# The $1s2p\,^3P$ fine structure of Li$^+$ from two orbitals

To first order in the Breit–Pauli operators, the $1s2p\,^3P$ term of a two-electron ion splits into levels $J=0,1,2$ with shifts

$$(E_0,E_1,E_2)=A\,(-2,-1,1)+B\,(10,-5,1). \tag{1}$$

The constant $A$ comes from the spin–orbit interactions and $B$ from the spin–spin interaction. One $1s$ and one $2p$ orbital, which give nine triplet states, suffice to obtain both constants in closed form together with their leading powers of the nuclear charge $Z$.

## Premises and operators

We use atomic units, with energies in $E_h=mc^2\alpha^2$, where $m$ is the electron mass. The nucleus is a fixed point charge without spin. The electron has the magnetic anomaly $a=(g_e-2)/2$. We work in $LS$ coupling and to first order in the operators below; the section on the Dirac limit goes one order further in $\alpha^2$.

With $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and $\mathbf n=\mathbf r_{12}/r_{12}$, the spin-dependent Breit–Pauli operators are

$$H_1=\frac{\alpha^2Z}{2}(1+2a)\sum_i\frac{\mathbf l_i\cdot\mathbf s_i}{r_i^3},$$

$$H_2=-\frac{\alpha^2}{2}\sum_{i\ne j}\frac{\mathbf r_{ij}\times\mathbf p_i}{r_{12}^3}\cdot\big[(1+2a)\,\mathbf s_i+2(1+a)\,\mathbf s_j\big],$$

$$H_3=\alpha^2(1+a)^2\,\frac{\mathbf s_1\cdot\mathbf s_2-3(\mathbf s_1\cdot\mathbf n)(\mathbf s_2\cdot\mathbf n)}{r_{12}^3}.$$

Each spin magnetic moment carries a factor $1+a$. The coupling of a spin to its own orbit is a magnetic term minus the Thomas precession term, which does not contain $a$, so its factor is $2(1+a)-1=1+2a$.

The spin-independent operators shift the three levels equally and are left out. The spin–spin contact term has zero expectation value, because the spatial function of a triplet is antisymmetric and vanishes at $r_{12}=0$.

## The general pattern

Let $\mathbf S=\mathbf s_1+\mathbf s_2$. The difference $\mathbf s_1-\mathbf s_2$ is odd under exchange of the spins and has no matrix elements between triplet states. In $H_1$ and $H_2$ each spin can therefore be replaced by $\mathbf S/2$, and the square bracket in $H_2$ becomes $(3+4a)\mathbf S/2$. For two spins $1/2$, the numerator of $H_3$ equals $\tfrac12[S^2-3(\mathbf S\cdot\mathbf n)^2]$. Within the triplet the sum of the three operators is thus

$$\alpha^2\Big[(1+2a)\frac Z4\sum_i\frac{\mathbf l_i\cdot\mathbf S}{r_i^3}-\frac{3+4a}{4}\,\mathbf G\cdot\mathbf S+\frac{(1+a)^2}{2}\sum_{kl}T_{kl}S_kS_l\Big],$$

$$\mathbf G=\sum_{i\ne j}\frac{\mathbf r_{ij}\times\mathbf p_i}{r_{12}^3},\qquad T_{kl}=\frac{\delta_{kl}-3n_kn_l}{r_{12}^3}.$$

By the Wigner–Eckart theorem, a spatial vector operator is proportional to $\mathbf L$ within an $L=1$ term. The symmetric traceless tensor $T_{kl}$ is proportional to $\tfrac12(L_kL_l+L_lL_k)-\tfrac23\delta_{kl}$. Contracting this tensor with $S_kS_l$ and using the angular momentum commutators gives $(\mathbf L\cdot\mathbf S)^2+\tfrac12\mathbf L\cdot\mathbf S-\tfrac43$. The $9\times9$ Hamiltonian therefore has the form

$$H=A\,\mathbf L\cdot\mathbf S+B\,\big[6(\mathbf L\cdot\mathbf S)^2+3\,\mathbf L\cdot\mathbf S-8\big].$$

For $J=0,1,2$, the eigenvalues of $\mathbf L\cdot\mathbf S=\tfrac12[J(J+1)-4]$ are $-2,-1,1$. The square bracket then takes the values $10,-5,1$, which proves (1).

Both operators equal $1$ in the state with $L_z=S_z=1$, which belongs to $J=2$. In that state $\langle S_x^2\rangle=\langle S_y^2\rangle=\tfrac12$ and $\langle S_z^2\rangle=1$, so the traceless contraction reduces to $\tfrac12T_{zz}$. Reading off the constants gives

$$A=\alpha^2\Big[(1+2a)A_1+\frac{3+4a}{3}A_2\Big],\qquad B=\alpha^2(1+a)^2B_0, \tag{2}$$

$$A_1=\frac Z4\Big\langle\sum_i\frac{l_{iz}}{r_i^3}\Big\rangle,\qquad A_2=-\frac34\langle G_z\rangle,\qquad B_0=\frac14\langle T_{zz}\rangle,$$

with the averages taken in the spatial state with $L_z=1$. The intervals are

$$E_2-E_1=2(A+3B),\qquad E_1-E_0=A-15B,\qquad E_2-E_0=3(A-3B). \tag{3}$$

It follows that $(E_2-E_1)-2(E_1-E_0)=36B$, so $B$ measures the departure from the Landé interval rule. The mean of the shifts with weights $2J+1$ is zero.

## The two-orbital model

Take the normalised orbitals

$$g=\sqrt{\frac{\kappa^3}{\pi}}\,e^{-\kappa r},\qquad f=\sqrt{\frac{\lambda^5}{2\pi}}\,(x+iy)\,e^{-\lambda r},$$

and the spatial state $\Psi=[g(1)f(2)-f(1)g(2)]/\sqrt2$. Hydrogenic orbitals of charge $Z$ have $\kappa=Z$ and $\lambda=Z/2$. We keep both exponents free and abbreviate

$$\mu=\kappa+\lambda,\qquad t=\frac{\lambda}{\mu},\qquad w=\langle f|r^{-3}|f\rangle=\frac{\lambda^3}{3}.$$

Since $l_zg=0$ and $l_zf=f$, the nuclear term is $A_1=Zw/4$.

### Two-electron spin–orbit term

The two terms of $G_z$ contribute equally. With the Hermitian operator $O=(\mathbf r_{12}\times\mathbf p_1)_z/r_{12}^3$, and electron 1 written first,

$$\langle G_z\rangle=\langle gf|O|gf\rangle+\langle fg|O|fg\rangle-\langle fg|O|gf\rangle-\langle gf|O|fg\rangle.$$

In each term, integration over electron 2 replaces $\mathbf r_{12}/r_{12}^3$ by $-\nabla\phi$. Here $\phi$ is the Coulomb potential of the product of that electron's two orbitals, so $\nabla^2\phi$ is $-4\pi$ times this product.

The first term vanishes, because $(\nabla\phi\times\nabla g)_z=0$ for two axially symmetric functions.

In the second term, $-\nabla\phi=q(r)\,\mathbf r/r^3$, where

$$q(r)=1-e^{-2\kappa r}(1+2\kappa r+2\kappa^2r^2)$$

is the part of the $1s$ density inside radius $r$. This term equals

$$M=\Big\langle f\Big|\frac{q}{r^3}\Big|f\Big\rangle=\frac{4\lambda^5}{3}\int_0^\infty r\,e^{-2\lambda r}q(r)\,dr=w\,(1-t)^3(1+3t).$$

The third term contains the potential $\phi_\rho$ of the exchange density

$$\rho=gf=C\,(x+iy)\,e^{-\mu r},\qquad C^2=\frac{\kappa^3\lambda^5}{2\pi^2}.$$

With $\xi=\mu r$, the regular, decaying solution of Poisson's equation is

$$\phi_\rho=\frac{4\pi C}{3\mu^3}\,\frac{x+iy}{r}\,v(\xi),\qquad v(\xi)=\frac{24-e^{-\xi}(24+24\xi+12\xi^2+3\xi^3)}{\xi^2}.$$

Since $\nabla g=-\kappa g\,\mathbf r/r$, we have $[-\nabla\phi_\rho\times\mathbf p\,g]_z=-(\kappa g/r)\,l_z\phi_\rho$, and $l_z\phi_\rho=\phi_\rho$. Hence $\langle fg|O|gf\rangle=-N$, with

$$N=\kappa\int\frac{\rho^*\phi_\rho}{r}\,d^3r=\frac{16\kappa^4\lambda^5}{9\mu^6}\int_0^\infty\xi^2e^{-\xi}v\,d\xi=10\,w\,t^2(1-t)^4.$$

The integral over $\xi$ equals $15/8$. The fourth matrix element is the complex conjugate of the third, so $\langle G_z\rangle=M+2{N}$.

### Spin–spin term

Here $\langle T_{zz}\rangle$ is a direct integral minus an exchange integral. In both we exclude a sphere around $r_{12}=0$ and let its radius tend to zero. With this prescription, $T_{zz}=-(\partial_z^2-\tfrac13\nabla^2)\,r_{12}^{-1}$.

For the direct integral, let $\phi$ be the spherical potential of the $1s$ density. Then

$$(\partial_z^2-\tfrac13\nabla^2)\phi=(\cos^2\theta-\tfrac13)\Big(\phi''-\frac{\phi'}{r}\Big),\qquad \phi''-\frac{\phi'}{r}=\frac{3q}{r^3}-4\pi g^2.$$

The angular weight of $|f|^2$ is $\sin^2\theta$, which gives $\langle\cos^2\theta\rangle=1/5$. The direct integral is therefore $\tfrac25M-\tfrac2{15}D$, where $D=4\pi\int|\rho|^2d^3r$.

For the exchange integral we use the Fourier transform of $T_{zz}$, which is $4\pi(\cos^2\theta_k-\tfrac13)$. The squared modulus of the transform of $\rho$ has the angular weight $\sin^2\theta_k$, so Parseval's theorem gives $-\tfrac2{15}D$. The terms in $D$ cancel in the difference, leaving $\langle T_{zz}\rangle=\tfrac25M$.

### Closed form

The three constants of the model are

$$A_1=\frac{Zw}{4},\qquad A_2=-\frac34(M+2{N}),\qquad B_0=\frac{M}{10}. \tag{4}$$

Because $0<t<1$, both $M$ and $N$ are positive. For any exponents, the two-electron spin–orbit term thus opposes the nuclear one, and $B$ is positive.

## Numbers for Li$^+$

We set $\kappa=Z$ and $\lambda=(Z-\sigma)/2$, with an assumed screening constant $\sigma$ = 1. All numbers that depend on this choice are those of the model. For $Z$ = 3 it gives $t$ = 0.250, $M$ = 0.2461 and $N$ = 0.06592, so that

- $A_1$ = 0.2500,
- $A_2$ = −0.2834,
- $B_0$ = 0.02461.

The frequency unit is $\alpha^2E_h/h$ = 350.38 GHz. For the anomaly we take Schwinger's term, $a=\alpha/2\pi$ = 0.001161. Equations (1) to (3) then give the following frequencies.

| Quantity | $a=0$ (GHz) | $a=\alpha/2\pi$ (GHz) |
|---|---|---|
| $A/h$ | -11.719 | -11.669 |
| $B/h$ | 8.623 | 8.643 |
| $E_0/h$ | 109.66 | 109.76 |
| $E_1/h$ | -31.39 | -31.54 |
| $E_2/h$ | -3.10 | -3.03 |
| $(E_0-E_1)/h$ | 141.06 | 141.31 |
| $(E_2-E_1)/h$ | 28.30 | 28.52 |

The two-electron spin–orbit term outweighs the nuclear one, so $A$ is negative. Without $B$, the levels would rise in the order $J=2,1,0$. The spin–spin term pushes $J=1$ below $J=2$, and the order becomes $1,2,0$.

The anomaly increases the magnitudes of both spin–orbit terms, the nuclear one by the fraction $2a$ and the two-electron one by $4a/3$. Their sum changes by

$$\frac{\delta A}{A}=a\,\frac{2(A_1+\tfrac{2}{3}A_2)}{A_1+A_2},$$

where the factor multiplying $a$ is −3.65. The anomaly therefore reduces $|A|$ in this model, while it raises $B$ by the factor $(1+a)^2$.

## Level order along the sequence

For $B>0$, equation (3) shows that the order depends on the ratio $A/B$. Level 2 passes level 1 at $A/B=-3$ and level 0 at $A/B=3$. Level 1 passes level 0 at $A/B=15$. The table gives the first-order model with $a=0$ and the same screening constant.

Three crossings, near $Z$ = 2.5, 4.2 and 7.2, turn the inverted order $2,1,0$ into the normal order $0,1,2$, and Li$^+$ lies between the first two. The curves are the shifts (1) of this model in units of $\alpha^2Z^4/32$, with $Z$ treated as continuous at fixed $a=0$ and $\sigma$ = 1.

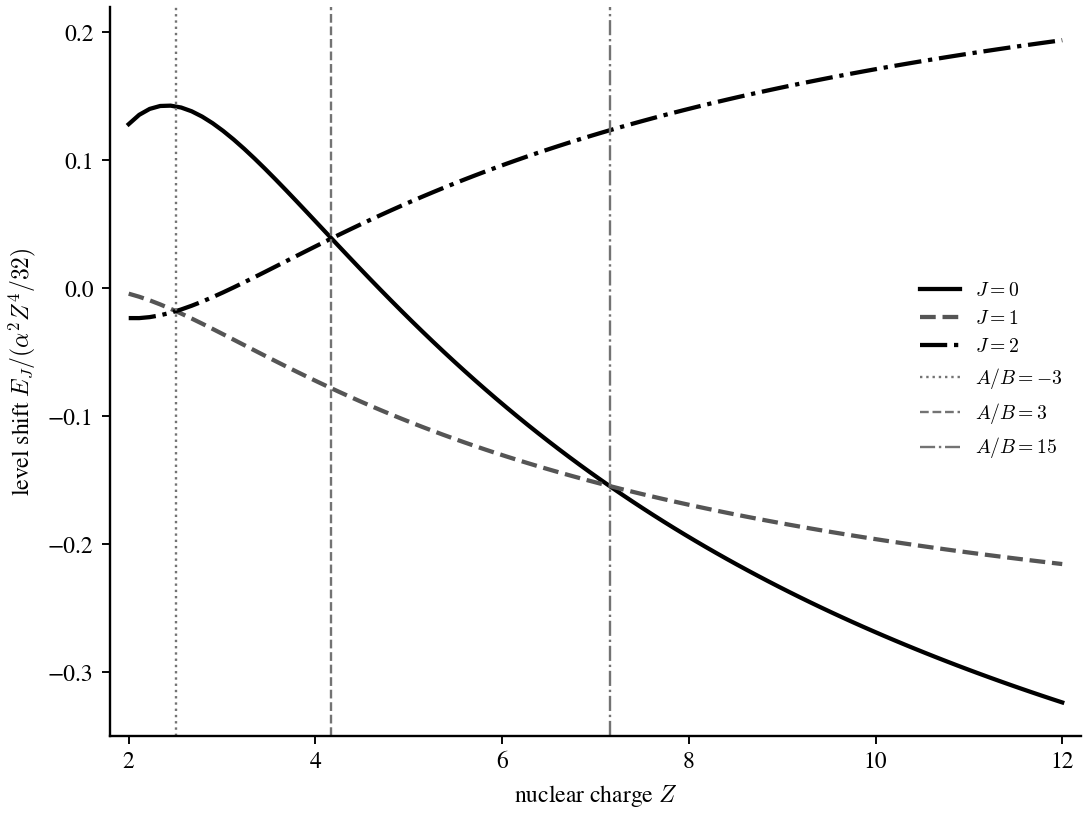

| $Z$ | $A/B$ | $J$ in order of rising energy | $(E_2-E_0)/(\alpha^2Z^4/32)$ |
|---|---|---|---|
| 3 | −1.36 | 1, 2, 0 | -0.127 |
| 4 | 2.34 | 1, 2, 0 | -0.020 |
| 5 | 6.26 | 1, 0, 2 | 0.090 |
| 7 | 14.4 | 1, 0, 2 | 0.267 |
| 8 | 18.5 | 0, 1, 2 | 0.334 |
| 20 | 68.7 | 0, 1, 2 | 0.691 |
| 80 | 322 | 0, 1, 2 | 0.917 |

For $Z\to\infty$ at fixed $\sigma$, we have $t\to1/3$ and $w\to Z^3/24$. Equation (4) becomes

$$A_1=\frac{Z^4}{96}-\frac{\sigma Z^3}{32}+O(Z^2),\qquad A_2\to-\frac{47Z^3}{1458},\qquad B_0\to\frac{Z^3}{405}.$$

The nuclear term has one more power of $Z$ than the other two. In ordinary units, where $\alpha^2E_h=mc^2\alpha^4$,

$$E_2-E_0\to(1+2a)\,\frac{mc^2(Z\alpha)^4}{32}. \tag{5}$$

The same leading terms hold for the eigenfunction of the full nonrelativistic Hamiltonian. Scaling all lengths by $1/Z$ turns that Hamiltonian into $Z^2[h_1+h_2+1/(Zr_{12})]$, where $h_i$ is the hydrogen Hamiltonian. At zeroth order in $1/Z$, the level with principal quantum numbers 1 and 2 contains a single antisymmetric spatial state with $L=L_z=1$. This state is $\Psi$ with $\kappa=Z$ and $\lambda=Z/2$, so it fixes the leading terms of $A_1$, $A_2$ and $B_0$. The $Z^3$ term of the model's $A_1$ depends on the assumed $\sigma$, and so does the $Z^3$ term of its interval.

## The Dirac limit and the order $\alpha^6$

At order $mc^2\alpha^6$, the fine structure consists of the expectation value of the Douglas–Kroll operators together with the second-order Breit–Pauli contribution. For the interval $E_2-E_0$, we obtain the highest power of $Z$ in their sum by ordering the energies of these two levels in $1/Z$ at fixed $Z\alpha<1$. Each photon exchanged between the electrons and each radiative loop brings a factor $\alpha=(Z\alpha)/Z$, and so does the anomaly. The leading order in $1/Z$ is thus that of two independent Dirac electrons in the field of the nucleus.

The $1s2p$ configuration has twelve states, $^3P_{0,1,2}$ and $^1P_1$. In $jj$ coupling, $1s_{1/2}2p_{1/2}$ gives $J=0,1$ and $1s_{1/2}2p_{3/2}$ gives $J=1,2$. The two $J=1$ levels can mix, but $J=0$ and $J=2$ each occur once. Hence $^3P_0$ is $(1s_{1/2}2p_{1/2})_0$ and $^3P_2$ is $(1s_{1/2}2p_{3/2})_2$, and the $1s$ energy cancels in their difference.

Put $\eta=(Z\alpha)^2$, $\gamma=\sqrt{1-\eta}$ and $k=j+\tfrac12$. The Dirac–Coulomb energies for principal quantum number 2, in units of $mc^2$, are

$$\epsilon_j=\Big[1+\frac{\eta}{(2-k+\sqrt{k^2-\eta})^2}\Big]^{-1/2},\qquad \epsilon_{3/2}=\sqrt{1-\frac\eta4},\qquad \epsilon_{1/2}=\sqrt{\frac{1+\gamma}{2}}.$$

The difference of their squares is $(1-\gamma)^2/4$, and $1-\gamma=\eta/(1+\gamma)$. Therefore

$$\epsilon_{3/2}-\epsilon_{1/2}=\frac{\eta^2}{4(1+\gamma)^2(\epsilon_{3/2}+\epsilon_{1/2})}.$$

To first order in $\eta$, we have $(1+\gamma)^2=4(1-\eta/2)$ and $\epsilon_{3/2}+\epsilon_{1/2}=2(1-\eta/8)$. The difference is then $(\eta^2/32)[1+5\eta/8+O(\eta^2)]$. At leading order in $1/Z$,

$$E(^3P_2)-E(^3P_0)\to mc^2\Big[\frac{(Z\alpha)^4}{32}+\frac{5\,(Z\alpha)^6}{256}+O\big((Z\alpha)^8\big)\Big]. \tag{6}$$

The first term agrees with the limit (5) of the model at $a=0$. The second is the $Z^6$ part of the Douglas–Kroll and second-order terms taken together.

At $Z=3$, the two terms of (6) are 886.9 GHz and 0.266 GHz. The model at $a=0$ gives instead $(E_2-E_0)/h$ = -112.8 GHz. Screening lowers the nuclear contribution to 262.8 GHz, the two-electron spin–orbit term contributes -297.9 GHz, and the spin–spin term contributes -77.6 GHz. These three corrections are each of relative order $1/Z$, and in the model of Li$^+$ together they reverse the sign of the interval.